Dear colleague,

If adsorbed methyl groups block the sites on which trimethylgallium sticks, raising the flux cannot push the steady growth rate past a ceiling set by the rate at which the methyls leave. Here is how that ceiling is approached in flux, temperature and time, with numbers for a model of GaAs(001).

## Premises and the dimensionless group

The surface has $N$ equivalent sites per area, and a fraction $\theta$ of them carries a methyl group. A flux $J$ of molecules strikes it; $J$ is the flux at the surface itself. A molecule sticks with probability $s$ on a free site and does not stick on a blocked one. Each adsorbed molecule leaves on average $m$ blocking methyls, and its other methyls depart at once. The blocking methyls desorb independently with first-order rate constant $k_M$ and do not return. Every adsorbed gallium atom is incorporated, the arsenic supply being sufficient and taking none of these sites.

The instantaneous growth rate, in gallium atoms per area and time, is then $r=sJ(1-\theta)$, and the methyl balance is

$$N\frac{d\theta}{dt}=m\,r-k_MN\theta. \tag{1}$$

The flux has the dimension of $k_MN$, so dimensional analysis leaves three groups: $J/(k_MN)$, $s$ and $m$. Dividing (1) by $k_MN$ merges them into one:

$$\frac{d\theta}{d(k_Mt)}=x(1-\theta)-\theta,\qquad x=\frac{msJ}{k_MN}.$$

Thus $x$ compares methyl delivery to a bare surface with methyl removal from a full one. The steady coverage is $\theta_s=x/(1+x)$, and the steady rate is

$$R=\frac{sJ}{1+msJ/(k_MN)}=R_\infty\frac{x}{1+x},\qquad R_\infty=\frac{k_MN}{m}. \tag{2}$$

Within these premises, all your steady rates fall on one curve when you plot $R/R_\infty$ against $x$.

## Small and large flux

Expanding (2) as a geometric series on either side of $x=1$ gives

$$R=sJ\,(1-x+x^2-\dots),\qquad x<1,$$

$$R=R_\infty\left(1-\frac1x+\frac1{x^2}-\dots\right),\qquad x>1.$$

At small $x$ supply sets the rate, and the leading loss, $m(sJ)^2/(k_MN)$, is quadratic in flux. At large $x$ desorption sets the rate, and the leading shortfall, $R_\infty^2/(sJ)$, falls inversely with flux.

The two asymptotes cross at $x=1$, that is, at $J_c=k_MN/(ms)$. There half the sites are blocked and $R$ is half of either asymptote. The rate is within a tenth of $sJ$ for $x\le1/9$ and within a tenth of $R_\infty$ for $x\ge9$. I call the interval between them the crossover window; it spans a factor $9^2$ in flux.

Logarithmic differentiation of (2) gives the scaling with every parameter:

$$\frac{\partial\ln R}{\partial\ln J}=\frac{\partial\ln R}{\partial\ln s}=1-\theta_s,$$

$$\frac{\partial\ln R}{\partial\ln k_M}=\frac{\partial\ln R}{\partial\ln N}=-\frac{\partial\ln R}{\partial\ln m}=\theta_s.$$

Your measured reaction order in flux is therefore the fraction of free sites. Lowering $s$ or $m$, or raising $k_M$ or $N$, moves the surface toward the supply limit.

To extract the parameters, invert (2):

$$\frac1R=\frac1{sJ}+\frac{m}{k_MN}.$$

A plot of $1/R$ against $1/J$ is a straight line with slope $1/s$ and intercept $1/R_\infty$.

## Low and high temperature

Let $k_M=\nu\exp(-E/k_BT)$, with $k_B$ Boltzmann's constant, and take the prefactor $\nu$, the barrier $E$, and $s$, $m$, $N$ and $J$ as independent of the temperature $T$. The apparent activation energy is

$$E_{\rm app}=-\frac{\partial\ln R}{\partial(1/k_BT)}=\theta_sE.$$

It tends to $E(1-1/x)$ on the cold side, where $x\gg1$, and to $Ex$ on the hot side, where $x\ll1$. The reaction order and $E_{\rm app}/E$ add up to one at every temperature, so you can test the model by comparing a flux series with a temperature series.

Define $L=\ln[\nu N/(msJ)]$ and suppose $L>\ln9$. Then

$$x=\exp\left[L\left(\frac{T_c}{T}-1\right)\right],\qquad T_c=\frac{E}{k_BL},$$

so the crossover lies at $T_c$. Setting $x=9$ and $x=1/9$ gives the cold and hot edges of the window, $T_-$ and $T_+$:

$$T_\mp=\frac{T_c}{1\pm\lambda},\qquad T_+-T_-=\frac{2\lambda T_c}{1-\lambda^2},\qquad \lambda=\frac{\ln9}{L}.$$

For large $L$ the relative width is $2\lambda$, with a correction of order $\lambda^3$. The same logarithm controls the drift of the crossover with flux, since $d\ln T_c/d\ln J=1/L$.

## Short and long times

Switch the flux on at $t=0$ over a methyl-free surface. Equation (1) is linear in $\theta$, with solution

$$\theta(t)=\theta_s\left(1-e^{-t/\tau}\right),\qquad \frac1\tau=k_M(1+x)=k_M+\frac{msJ}{N}.$$

Integrating $r$ and using $sJ\theta_s\tau=(N/m)\theta_s^2$ gives the gallium deposited per area:

$$G(t)=Rt+\frac Nm\,\theta_s^2\left(1-e^{-t/\tau}\right). \tag{3}$$

For $t\ll\tau$ this is $G=sJt\,[1-msJt/(2N)+\dots]$. For $t\gg\tau$ it is steady growth plus an initial excess $(N/m)\theta_s^2$.

When $x\gg1$, the times $\tau$ and $1/k_M$ separate. Between them, for $\tau\ll t\ll1/k_M$, dropping products of small terms in (3) leaves

$$G\simeq\frac Nm\left(1+k_Mt-\frac2x-e^{-t/\tau}\right).$$

A pulse in this interval deposits close to $N/m$ atoms per area, which for $m=1$ is one gallium atom per site. With the flux off, the coverage decays as $e^{-k_Mt}$.

Pulsing cannot beat the ceiling. In a periodic state the left side of (1) averages to zero over a cycle, so the mean rate is $\langle r\rangle=R_\infty\langle\theta\rangle\le R_\infty$.

The transient does separate the factors of $R_\infty$: a plot of $1/\tau$ against $J$ has intercept $k_M$ and slope $ms/N$. With $s$ known, you obtain $N/m$. Growth rates cannot separate $N$ from $m$, because (1) divided by $m$ contains them through their ratio alone.

## A steeper blocking law

Suppose that sticking needs $n\ge1$ free sites and that the methyls are randomly placed, so that $r=sJ(1-\theta)^n$. The steady state of (1) now obeys

$$x(1-\theta_s)^n=\theta_s,\qquad R=R_\infty\theta_s.$$

Iterating from $\theta_s=0$ gives $R\simeq sJ(1-nx)$ at small $x$. Writing $1-\theta_s=(\theta_s/x)^{1/n}$ gives $R\simeq R_\infty(1-x^{-1/n})$ at large $x$. Both asymptotes survive, but the corrections change: half the ceiling is reached at $x=2^{n-1}$ and nine tenths at $x=9\cdot10^{n-1}$. The straight reciprocal plot therefore tests the premise $n=1$, which I keep below.

## Numbers for trimethylgallium on a model GaAs(001) surface

Take $m$ = 1 and $J$ = 10¹⁵ cm⁻² s⁻¹. I assume the round values $N$ = 6 × 10¹⁴ cm⁻², $s$ = 0.5, $\nu$ = 10¹³ s⁻¹ and $E$ = 1.8 eV, so the results belong to the model and are not measured properties of GaAs. Counting $N$ gallium atoms per area as one layer, the supply limit is $sJ/N$ = 0.833 layers per second, and the ceiling in layers per second equals $k_M$.

| $T$ (K) | $k_M$ (s⁻¹) | $x$ | $R/N$ (layers/s) | Order in $J$ | $E_{\rm app}$ (eV) |
|---|---|---|---|---|---|
| 600 | 0.00760 | 110 | 0.00753 | 0.00903 | 1.78 |
| 650 | 0.111 | 7.54 | 0.0976 | 0.117 | 1.59 |
| 700 | 1.10 | 0.759 | 0.474 | 0.569 | 0.777 |
| 750 | 8.03 | 0.104 | 0.755 | 0.906 | 0.169 |
| 800 | 45.8 | 0.0182 | 0.818 | 0.982 | 0.0322 |

Here $L$ = 30.1, the crossover lies at $T_c$ = 694 K, and the window runs from 646 K to 748 K. A tenfold flux moves $T_c$ to 751 K. Doubling the flux raises the rate by 96% at 800 K, but by 0.45% at 600 K.

Temperature is varied in the figure, which shows the steady rate (2) at $J$ = 10¹⁵ cm⁻² s⁻¹ and at a tenth of and ten times that flux, with $m$, $N$, $s$, $\nu$ and $E$ as above. On the cold side all three curves merge with the ceiling $R_\infty/N=k_M/m$, so extra flux gains you almost nothing. On the hot side each levels off toward its own supply limit $sJ/N$, and the crossover, marked at $T_c$ = 694 K for the middle curve, moves to higher temperature as the flux rises.

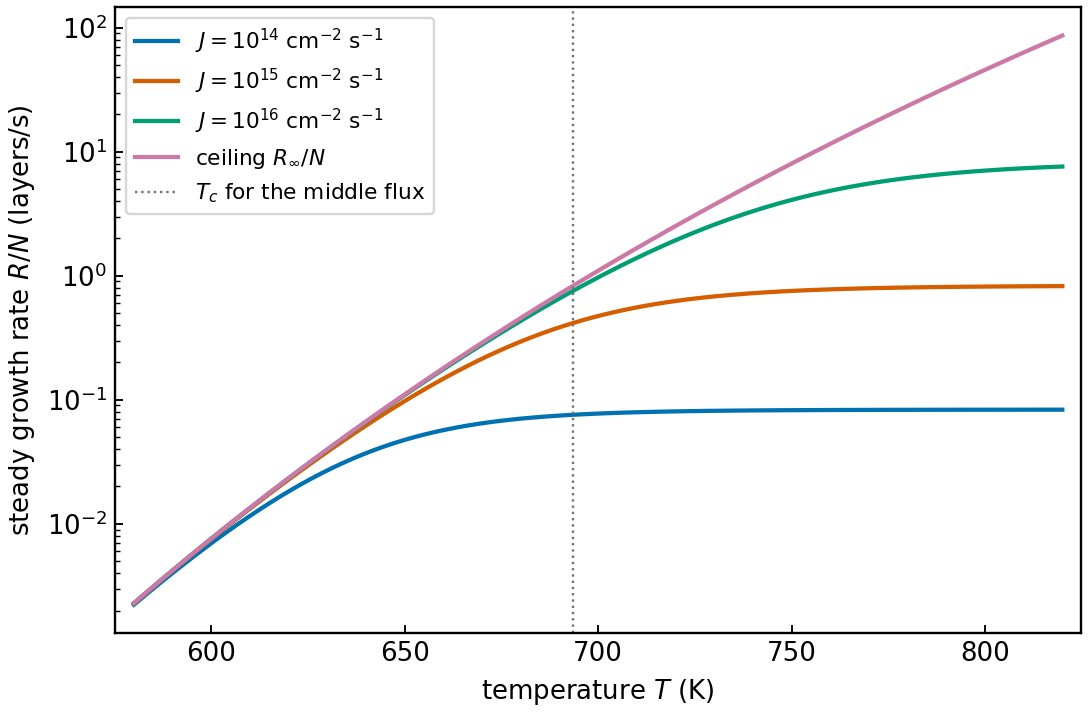

At 600 K the two time scales are $\tau$ = 1.19 s and $1/k_M$ = 132 s. By (3), a pulse of 5 s on a methyl-free surface deposits 1.00 layers, and a pulse of 10 s deposits 1.06 layers. The slow desorption that makes the deposit so insensitive to pulse length also sets the pause you need afterwards: the methyl coverage falls to a tenth in $(\ln10)/k_M$ = 303 s.